Minimum drain current of a self-loaded transistor: the optimum inversion coefficient

A wide transistor reaches a required transconductance at a low current density, but its own drain capacitance grows with its width and must be driven as well. A narrow transistor has little capacitance of its own, but needs a high current density. Between the two lies one width with the least drain current. This text derives it for a long-channel MOSFET at fixed channel length, from weak to strong inversion.

1. Premises and conventions

The transistor is an n-channel device of width W and length L, with its source tied to its body. Potentials are measured from the body, and x runs from the source (x = 0) to the drain (x = L). The drain current I_D is positive when it flows into the drain. The thermal voltage is φ_t = kT/e, where e is the elementary charge. The premises are:

(a) The magnitude Q of the mobile charge per area is linear in the surface potential ψ: Q = C_ox (V_G − V_0 − nψ). Here C_ox is the oxide capacitance per area, V_G the gate voltage, V_0 a constant and n a constant slope factor.

(b) The mobile charge follows Boltzmann statistics: Q = Q_0 exp[(ψ − V)/φ_t]. Here V(x) is the electron quasi-Fermi potential expressed as a channel voltage, equal to 0 at the source and V_D at the drain. Q_0 is independent of V_G and V.

(c) The mobility μ is constant along the channel and independent of bias. Carriers are neither generated nor lost in the channel.

(d) The transistor is saturated, described by the limit of large V_D. Its output conductance is set to zero.

(e) The channel charge follows the gate signal without delay.

(f) The transistor is a common-source stage with an ideal bias current source at the drain. The drain node carries a capacitance C_L + cW to signal ground. The external load C_L and the self-loading per width c are independent of bias. Gate-to-drain capacitance is left out, and an ideal voltage source drives the gate.

(g) The stage must have a voltage gain of magnitude one at the angular frequency ω.

The free quantities are W and the bias. C_L, c, ω, L, μ, C_ox, n and the temperature T are fixed and positive.

2. From channel charge to drain current

Define the normalized charge

q = Q/(2n C_ox φ_t).   (1)

Premise (a) gives ψ = (V_G − V_0)/n − Q/(nC_ox). By (1), the last term is 2qφ_t. Inserting ψ into the logarithm of premise (b) gives

ln(Q/Q_0) = (V_G − V_0)/(nφ_t) − 2q − V/φ_t.

On the left, Q = 2nC_oxφ_t q. The part that does not depend on q is collected in a threshold voltage

V_T = V_0 + nφ_t ln(2nC_oxφ_t/Q_0).

The charge–voltage relation is then

2q + ln q = (V_G − V_T)/(nφ_t) − V/φ_t.   (2)

The left side rises steadily from −∞ to +∞ as q runs from 0 to ∞, so each pair V_G, V gives one value of q.

The current is carried by the gradient of the quasi-Fermi potential:

I_D = μWQ dV/dx.   (3)

At fixed V_G, differentiation of (2) gives

dV = −φ_t (2 + 1/q) dq.

With Q = 2nC_oxφ_t q, equation (3) becomes

I_D = −2nμC_oxφ_t² W (2q + 1) dq/dx.   (4)

By premise (c), I_D has the same value at every x. Integrate (4) from source to drain. The left side gives I_D L. On the right, the integral of 2q + 1 is q² + q, taken between the drain charge q_D and the source charge. By (2), q_D tends to zero as V_D grows without bound, so the drain term vanishes in saturation. From here on, q denotes the charge at the source, and

I_D = I_spec (q² + q),   I_spec = 2nμC_oxφ_t² W/L.   (5)

The inversion coefficient is the current in units of I_spec:

IC = I_D/I_spec = q² + q.   (6)

At fixed L the specific current is proportional to width. Its value per width is

J = I_spec/W = 2nμC_oxφ_t²/L.   (7)

J is a constant of the technology, the length and the temperature. The actual current per width is J·IC.

3. Transconductance

At the source V = 0, so (2) reads 2q + ln q = (V_G − V_T)/(nφ_t). Differentiating with respect to V_G gives

(2 + 1/q) dq/dV_G = 1/(nφ_t),

and therefore

dq/dV_G = q/[(2q + 1) nφ_t].

From (5), dI_D/dq = JW(2q + 1). The factor 2q + 1 cancels in the product:

g_m = dI_D/dV_G = JWq/(nφ_t).   (8)

Transconductance is linear in q, while current is quadratic plus linear. Their ratio is

g_m/I_D = 1/[nφ_t(1 + q)].   (9)

A small q thus gives more transconductance per ampere. By (8), it also needs more width for a given g_m, and this is where self-loading enters.

4. The speed requirement

A gate signal of amplitude v drives a current of amplitude g_m v into the capacitance C_L + cW. The output amplitude is g_m v/[ω(C_L + cW)]. Unity gain at ω requires

g_m = ω(C_L + cW).   (10)

Insert (8) and multiply by nφ_t/J:

Wq = ωC_L nφ_t/J + W·ωc nφ_t/J.

Two abbreviations make the structure visible:

θ = ωc nφ_t/J,   I_0 = ωC_L nφ_t.   (11)

The pure number θ measures self-loading, and I_0 is a current. The requirement becomes

W = I_0/[J(q − θ)].   (12)

A positive, finite width exists for q > θ. At q = θ the transconductance added by each extra unit of width is entirely used up by that width's own capacitance. The inversion coefficient must therefore exceed θ² + θ, however wide the device is made.

Inserting (7) into (11) shows what sets θ:

θ = ωcL/(2μC_oxφ_t).   (13)

The slope factor n has cancelled. It still enters the current through I_0.

If the specification is a gain of at least one, the minimum-current design still satisfies (10) with equality. At a given W, the specification sets a lower limit on q, and I_D rises with q by (5).

5. The minimum

Combine I_D = JW(q² + q) with (12):

I_D = I_0 (q² + q)/(q − θ),   q > θ.   (14)

The width has been eliminated, so one variable remains. Setting the derivative with respect to q to zero requires

(2q + 1)(q − θ) = q² + q.

Expanding the left side gives 2q² − 2θq + q − θ. After subtraction of the right side,

q² − 2θq − θ = 0.   (15)

The roots are θ ± √(θ² + θ). The lower root is negative and is excluded by q > θ. Hence

q_opt = θ + √(θ² + θ),   (16)

IC_opt = q_opt² + q_opt.   (17)

To prove that this is the least current over the whole permitted range, write u = q − θ > 0 and r = √(θ² + θ). The numerator of (14) is

(u + θ)² + u + θ = u² + (2θ + 1)u + r².

Division by u gives

I_D/I_0 = 1 + 2θ + u + r²/u = 1 + 2θ + 2r + (u − r)²/u.   (18)

The last term is never negative and vanishes at u = r alone. This is the point q = θ + r of (16), so the minimum is global and unique. Its value is

I_D,min = I_0(1 + 2θ + 2r) = I_0(1 + 2q_opt).   (19)

Since r = √θ·√(1 + θ), the bracket is a perfect square:

I_D,min = I_0[√θ + √(1 + θ)]².   (20)

The inversion coefficient has a matching closed form. Equation (15) gives q_opt² = 2θq_opt + θ. Adding q_opt yields IC_opt = (1 + 2θ)q_opt + θ. With q_opt = θ + r this becomes 2θ² + 2θ + (1 + 2θ)r. Because 2θ² + 2θ = 2r²,

IC_opt = r(1 + 2θ + 2r) = √(θ(1 + θ))·[√θ + √(1 + θ)]².   (21)

6. Optimum width and share of self-loading

At the optimum q − θ = r, so (12) gives W_opt = I_0/(Jr). From (11), I_0/J = θC_L/c. Since θ/r = √(θ/(1 + θ)),

W_opt = (C_L/c)·√(θ/(1 + θ)).   (22)

The square root is less than one for every positive θ. The transistor's own capacitance cW_opt is therefore smaller than the external load C_L. Equivalently, self-loading takes less than half of the total capacitance at the optimum.

This gives a quick audit of an existing stage. If the transistor's own drain capacitance exceeds the external load, the device is wider than the minimum-current design, whatever the values of ω, μ and T. A narrower device, rebiased to meet (10), can then meet the same requirement with less current.

7. Two limits

For weak self-loading, θ → 0, equation (16) gives q_opt/√θ → 1. Hence IC_opt/√θ → 1, and I_D,min → I_0. The optimum moves into weak inversion, and the current approaches the value set by the external load alone.

For strong self-loading, θ → ∞, the root r approaches θ + 1/2. Then q_opt/θ → 2 and IC_opt/(4θ²) → 1, while I_D,min/(4θI_0) → 1. Inserting (11) and (13) turns the limiting current into

4θI_0 = 2nLω²cC_L/(μC_ox).

The thermal voltage has dropped out, and the current rises as the square of frequency. The optimum lies in strong inversion, and self-loading approaches half of the total capacitance.

The value IC_opt = 1 separates the two sides. It requires q² + q = 1, whose positive root is q = (√5 − 1)/2. Equation (15), solved for θ, reads θ = q²/(2q + 1). With q² = (3 − √5)/2 and 2q + 1 = √5,

θ = (3 − √5)/(2√5) = 0.171.

Both terms in (16) rise with θ, so IC_opt rises with θ. A smaller θ therefore places the optimum below IC = 1, and a larger θ places it above.

8. Cost of missing the optimum width

Let the chosen width be W = kW_opt, with the bias adjusted so that (10) still holds. Equation (12) says that u is inversely proportional to W, so u = r/k. Inserting this into (18) gives

I_D = I_0[1 + 2θ + r(k + 1/k)].   (23)

Replacing k by 1/k leaves the current unchanged. A device twice too wide and one twice too narrow cost the same current. The relative excess over the minimum is

ΔI/I_D,min = r(k − 1)²/[k(1 + 2θ + 2r)].   (24)

An upper bound holds for all θ. Because (1 + 2θ)² = 1 + 4r², we have 1 + 2θ > 2r. The denominator in (24) therefore exceeds 4rk, and

ΔI/I_D,min < (k − 1)²/(4k).   (25)

For k = 2 or k = 1/2 the bound is 1/8. A width off by a factor of two costs less than one eighth of extra current, provided that the bias restores the required speed.

9. Temperature and reduced mobility

Hold ω, c, C_L, L, C_ox and n fixed. By (13), θ is inversely proportional to μφ_t. A lower mobility at the same temperature raises θ, and with it q_opt, IC_opt, W_opt and I_D,min. The best response to reduced mobility is thus a wider transistor at a higher inversion coefficient.

When temperature changes, φ_t changes as well. Take the mobility model

μ(T) = μ_ref (T/T_ref)^(−m).   (26)

Since φ_t is proportional to T, θ is proportional to T^(m − 1). For m > 1 the loss of mobility outweighs the rise in φ_t, and the optimum inversion coefficient rises with temperature. The minimum current rises for two separate reasons: I_0 is proportional to T, and the factor 1 + 2q_opt grows with θ.

10. A test of the no-delay premise

Premise (e) can be checked after sizing. The mean transit time τ is the mobile charge stored in the channel divided by the current. From (4) and (5), a channel element is

dx = −L(2q′ + 1) dq′/IC,

where q′ is the local charge. The stored charge is the integral of WQ dx:

(2nC_oxφ_t WL/IC) ∫ q′(2q′ + 1) dq′, from q′ = 0 to q′ = q.

The integral equals 2q³/3 + q²/2. Division by I_D = 2nμC_oxφ_t² W·IC/L gives

τ = [L²/(μφ_t)]·(2q³/3 + q²/2)/(q² + q)².   (27)

The criterion adopted here is ωτ < 1/10.

11. Numerical illustration: a silicon amplifier at 398 K

The example is a model n-channel silicon transistor. The stage must reach unity gain at f = 500 MHz with an external load C_L = 1 pF, so ω = 2πf. The assumed device parameters are:

L = 250 nm
c = 2 fF/μm
C_ox = 6 fF/μm²
n = 1.3
μ_ref = 400 cm²/(V s) at T_ref = 300 K
m = 1.5

The parameters c, C_ox and n are also assumed to be independent of temperature. The results below belong to this model.

Step 1: temperature quantities. At 398 K the thermal voltage is φ_t = 34.3 mV. Equation (26) gives a reduced mobility μ = 262 cm²/(V s). From (7), J = 1.92 μA/μm.

Step 2: self-loading. Equation (13) gives θ = 0.146. This is below the value 0.171 found in section 7, so the optimum lies below IC = 1.

Step 3: optimum bias. Equations (16) and (17) give q_opt = 0.555 and IC_opt = 0.862. By (2), the gate voltage lies 23.2 mV above V_T as defined in section 2.

Step 4: width and current. Equation (22) gives W_opt = 178 μm. With I_0 = 140 μA, equation (19) gives I_D,min = 295 μA.

Step 5: check of the requirement. Equation (8) gives g_m = 4.26 mS. The self-loading is cW_opt = 0.357 pF, and ω(C_L + cW_opt) is 4.26 mS, in agreement with (10). Equation (27) gives ωτ = 0.0787, which meets the adopted criterion.

The same design at half and at twice the optimum width, rebiased to keep the unity-gain frequency, follows from (23):

Width | q | IC | I_D (μA)
W_opt/2 | 0.963 | 1.89 | 324
W_opt | 0.555 | 0.862 | 295
2W_opt | 0.350 | 0.473 | 324

Both departures cost 9.69 % more current, within the bound of one eighth.

Repeating the steps at 300 K shows the effect of heating:

Quantity | 300 K | 398 K
μ in cm²/(V s) | 400 | 262
θ | 0.127 | 0.146
IC_opt | 0.758 | 0.862
W_opt in μm | 168 | 178
I_D,min in μA | 212 | 295

The minimum current rises by a factor of 1.39. Of this, I_0 contributes a factor of 1.33, and the growth of 1 + 2q_opt contributes 1.05.

If the width chosen for 300 K is kept at 398 K and the bias is raised to restore the speed, (24) gives an excess of 0.075 % over the hot optimum. In this model the stage can therefore keep its cold-optimized width at less than one percent extra current, while its bias current must follow the temperature.

Between 300 K and 398 K the drain current at a given width rises markedly, while the width of least current hardly moves. The curves show I_D against W at the two temperatures, with the bias set at each width for unity gain at 500 MHz, and with C_L = 1 pF and the device parameters listed above held fixed. The marked optimum width for 300 K also lies in the flat bottom of the 398 K curve.

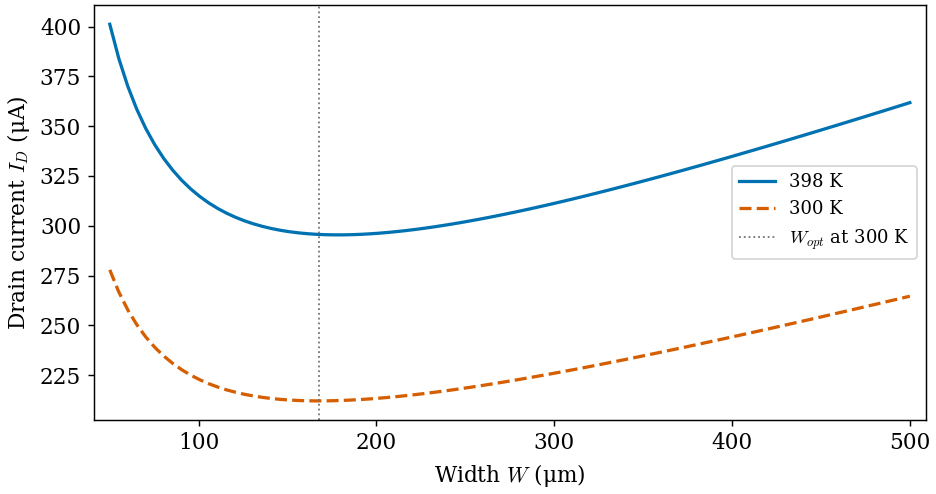

